\section*{Why does a sampled capacitor show more noise density than its switch resistance?}

\subsection*{Question}

I have a sampler with a capacitor of 10 pF, a switch of 1000 $\Omega$ and a sampling rate of 1 MS/s. The switch resistance $R$ has the thermal noise density $4k_BTR$. For the sampled voltage I was given the density $2k_BT/(Cf_s)$ instead, which does not contain $R$ at all and comes out larger. Where does the additional density come from, why does $R$ drop out, and what does ``complete settling'' have to do with it?

\subsection*{Answer}

The additional density is noise from above $f_s/2$, which sampling folds into the band from $0$ to $f_s/2$. The total noise power stays at $k_BT/C$. Complete settling makes successive samples uncorrelated, and this spreads the power evenly over the band. I first derive the density from the switching cycle, then recover it by adding up the folded bands.

\subsubsection*{Premises and conventions}

\begin{enumerate}
\item The closed switch is a constant resistance $R$ at temperature $T$, and it connects the capacitor $C$ to a noiseless source. The signal is set to zero, because the circuit is linear and the noise adds to it.
\item The open switch conducts nothing. It opens and closes instantly and injects no charge. The capacitor is linear and lossless.
\item The switch closes once per period $T_s=1/f_s$ for a time $t_{\rm on}\le T_s$. The sample $v_n$ is the capacitor voltage at the $n$th opening, and it is held until the switch closes again.
\item The thermal noise voltage $\eta(t)$ in series with $R$ has zero mean and is white, with
\begin{equation}
\langle \eta(t)\eta(t')\rangle = 2k_BTR\,\delta(t-t').
\label{eq:white}
\end{equation}
\end{enumerate}

Densities are one-sided: integrated over positive frequencies, they give the variance. For a stationary voltage with autocorrelation $\rho(t)$ this means
\begin{equation}
S(f)=2\int_{-\infty}^{\infty}\rho(t)\,e^{-i2\pi ft}\,dt ,\qquad f>0,
\end{equation}
so (\ref{eq:white}) corresponds to the density $4k_BTR$. For a stationary sequence with autocorrelation $r_m=\langle v_{n+m}v_n\rangle$ I use
\begin{equation}
S_s(f)=\frac{2}{f_s}\sum_{m=-\infty}^{\infty} r_m\,e^{-i2\pi fm/f_s},\qquad 0<f<f_s/2 .
\label{eq:seqdens}
\end{equation}
The terms $m$ and $-m$ combine to a cosine, whose integral from $0$ to $f_s/2$ is proportional to $\sin(\pi m)=0$. The term $m=0$ remains and integrates to $r_0$, the variance. Thus $S_s$ describes the sequence of sample values, not the staircase waveform that holds them.

\subsubsection*{Step 1: one switching cycle}

With the switch closed, the current through $R$ charges $C$:
\begin{equation}
RC\,\frac{dv}{dt}+v=\eta(t).
\label{eq:ode}
\end{equation}
The voltage at closing is the held value $v_{n-1}$. Let $s$ be the time since closing. Multiplying (\ref{eq:ode}) by $e^{s/RC}/(RC)$ turns its left side into the derivative of $v\,e^{s/RC}$, and integration from $0$ to $t_{\rm on}$ gives
\begin{equation}
v_n=a\,v_{n-1}+w_n,\qquad a=e^{-t_{\rm on}/RC},
\label{eq:rec}
\end{equation}
\begin{equation}
w_n=\frac{1}{RC}\int_0^{t_{\rm on}}e^{-(t_{\rm on}-s)/RC}\,\eta(s)\,ds .
\end{equation}
The number $a$ is the fraction of the old sample that survives a tracking phase. The new contribution $w_n$ has zero mean. In its variance, the delta function of (\ref{eq:white}) removes one of the two integrals:
\begin{equation}
\langle w_n^2\rangle=\frac{2k_BTR}{(RC)^2}\int_0^{t_{\rm on}}e^{-2(t_{\rm on}-s)/RC}\,ds
=\frac{k_BT}{C}\left(1-a^2\right).
\label{eq:wvar}
\end{equation}

\subsubsection*{Step 2: variance and correlation of the samples}

The sample $v_{n-1}$ depends on noise from earlier tracking phases, so by (\ref{eq:white}) it is uncorrelated with $w_n$. Squaring (\ref{eq:rec}) and averaging therefore gives
\begin{equation}
\langle v_n^2\rangle-\frac{k_BT}{C}=a^2\left(\langle v_{n-1}^2\rangle-\frac{k_BT}{C}\right).
\end{equation}
Since $0<a<1$, the difference shrinks to zero over many cycles. From then on
\begin{equation}
r_0=\langle v_n^2\rangle=\frac{k_BT}{C},
\label{eq:ktc}
\end{equation}
whatever the value of $a$. Incomplete settling thus leaves the steady-state variance unchanged.

It does change the correlation. Write (\ref{eq:rec}) for sample $n+m$ with $m\ge1$, multiply by $v_n$ and average. The term with $w_{n+m}$ vanishes, because that noise arises after $v_n$ was taken. Hence $r_m=a\,r_{m-1}$, and with $r_{-m}=r_m$
\begin{equation}
r_m=\frac{k_BT}{C}\,a^{|m|}.
\label{eq:corr}
\end{equation}

\subsubsection*{Step 3: density of the samples}

Let $\theta=2\pi f/f_s$. Inserting (\ref{eq:corr}) in (\ref{eq:seqdens}) leaves two geometric series:
\begin{equation}
\sum_{m=-\infty}^{\infty}a^{|m|}e^{-im\theta}
=\frac{1}{1-ae^{-i\theta}}+\frac{1}{1-ae^{i\theta}}-1
=\frac{1-a^2}{1-2a\cos\theta+a^2}.
\end{equation}
The density for any degree of settling is therefore
\begin{equation}
S_s(f)=\frac{2k_BT}{Cf_s}\;\frac{1-a^2}{1-2a\cos(2\pi f/f_s)+a^2}.
\label{eq:general}
\end{equation}
The denominator lies between $(1-a)^2$ and $(1+a)^2$, so the second fraction lies between $(1-a)/(1+a)$ and $(1+a)/(1-a)$. Its distance from 1 is at most $2a/(1-a)$. Complete settling is the limit $t_{\rm on}/RC\to\infty$, in which $a\to0$ and
\begin{equation}
\boxed{S_s(f)=\frac{2k_BT}{Cf_s},\qquad 0<f<\frac{f_s}{2}.}
\label{eq:result}
\end{equation}
Multiplying by the bandwidth $f_s/2$ returns $k_BT/C$, in agreement with (\ref{eq:ktc}). Dividing by the resistor's density gives
\begin{equation}
\boxed{M=\frac{S_s}{4k_BTR}=\frac{1}{2RCf_s}.}
\label{eq:M}
\end{equation}

\subsubsection*{Step 4: the same density from folding}

Now leave the switch closed permanently and read the capacitor voltage at the instants $nT_s$. This is the case $t_{\rm on}=T_s$ of the cycle above, with $a$ replaced by $b=e^{-T_s/RC}$. Because $t_{\rm on}\le T_s$, we have $b\le a$, so complete settling of the switched circuit also implies $b\to0$. Both circuits then have the same sample density.

The permanently closed circuit has the transfer function $1/(1+i2\pi fRC)$ from $\eta$ to $v$, hence the unsampled density
\begin{equation}
S_c(f)=\frac{4k_BTR}{1+(2\pi fRC)^2}.
\label{eq:lorentz}
\end{equation}
At integer $n$,
\begin{equation}
\cos\!\left(2\pi(\ell f_s\pm f)\frac{n}{f_s}+\varphi\right)=\cos\!\left(\pm\frac{2\pi fn}{f_s}+\varphi\right)
\end{equation}
for every integer $\ell$. Components at $f$, $f_s-f$, $f_s+f$, $2f_s-f$ and so on thus all appear at $f$ in the samples. Components of a stationary noise at different frequencies are uncorrelated, so their densities add. As $S_c$ is an even function of frequency, the sum can be written
\begin{equation}
S_s(f)=\sum_{\ell=-\infty}^{\infty}S_c(f+\ell f_s)
=4k_BTR\sum_{\ell=-\infty}^{\infty}\frac{x^2}{x^2+(\theta+2\pi\ell)^2},
\qquad x=\frac{1}{RCf_s}.
\label{eq:alias}
\end{equation}
To evaluate it, take the partial-fraction expansion of the hyperbolic cotangent, summed symmetrically in $\ell$,
\begin{equation}
\sum_{\ell=-\infty}^{\infty}\frac{1}{z+2\pi i\ell}=\frac12\coth\frac z2 ,
\end{equation}
and set $z=x+i\theta$. The real part of each term on the left is $x/[x^2+(\theta+2\pi\ell)^2]$. The real part on the right is $\frac12\sinh x/(\cosh x-\cos\theta)$. Multiplication by $4k_BTR\,x$ yields
\begin{equation}
S_s(f)=\frac{2k_BT}{Cf_s}\,\frac{\sinh x}{\cosh x-\cos\theta}
=\frac{2k_BT}{Cf_s}\,\frac{1-b^2}{1-2b\cos\theta+b^2},
\end{equation}
where the last form follows on multiplying numerator and denominator by $2b=2e^{-x}$. This is (\ref{eq:general}) with $a=b$, and it tends to (\ref{eq:result}) as $b\to0$. The density that sampling adds is therefore the sum of the terms $\ell\ne0$.

The factor $M$ can also be read as a ratio of bandwidths. The rectangular band of height $4k_BTR$ that carries the same power as (\ref{eq:lorentz}) has the width
\begin{equation}
B=\int_0^\infty\frac{df}{1+(2\pi fRC)^2}=\frac{1}{4RC},
\qquad M=\frac{B}{f_s/2}.
\end{equation}
Doubling $R$ doubles the resistor's density and halves $B$. The two changes cancel in the folded density, which is why $R$ drops out of (\ref{eq:result}) when settling is complete.

\subsubsection*{Your sampler in numbers}

I assume a temperature of 300 K and a switch that is closed for a fraction 0.5 of each period. The time constant is $RC=$ 10 ns and the tracking time is 500 ns, which is 50 time constants. The surviving fraction of the previous sample is $a=$ 1.9 × 10⁻²², and the bound $2a/(1-a)$ on the relative departure from a flat density is 3.9 × 10⁻²². The formulas for complete settling therefore apply to all printed digits below.

\begin{itemize}
\item The rms noise of a sample is $\sqrt{k_BT/C}=$ 20.4 $\mu$V.
\item The resistor's density is $4k_BTR=$ 16.6 nV$^2$/Hz, or 4.07 nV/$\sqrt{\rm Hz}$.
\item The density of the samples is $2k_BT/(Cf_s)=$ 828 nV$^2$/Hz, or 28.8 nV/$\sqrt{\rm Hz}$, from 0 to 500 kHz.
\item The noise bandwidth is $B=$ 25 MHz, and the folding factor is $M=$ 50.
\end{itemize}

With the switch permanently closed, the unsampled density (\ref{eq:lorentz}) at $f_s/2$ lies 0.0986 percent below $4k_BTR$. Across your signal band, the ratio of sampled to unsampled capacitor noise density therefore differs from $M$ by less than one percent. In amplitude per root hertz, the increase is the factor $\sqrt M=$ 7.07.

The sample densities at the two ends of the band coincide on a level independent of $R$ as long as settling is practically complete, and they separate when $R$ becomes too large for that. They are plotted from (\ref{eq:general}) against the switch resistance, together with the resistor's own density $4k_BTR$, for $C=$ 10 pF, $f_s=$ 1 MHz, $T=$ 300 K and a switch closed for a fraction 0.5 of each period. Your switch lies on the common level, well above the line $4k_BTR$.

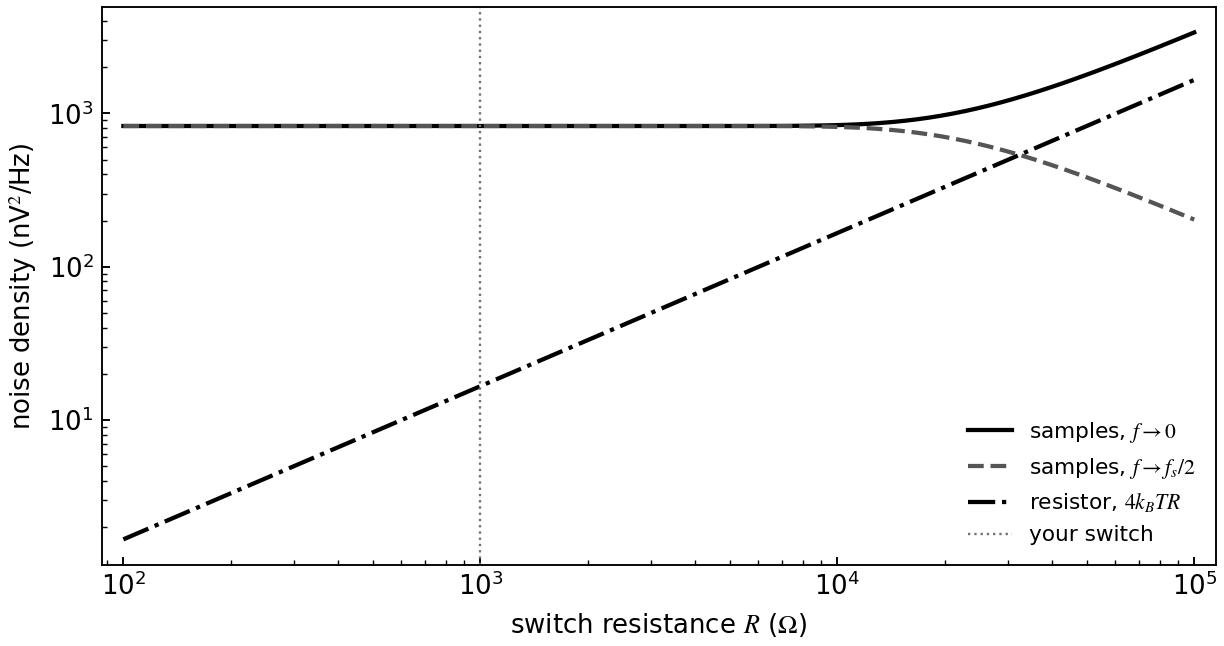

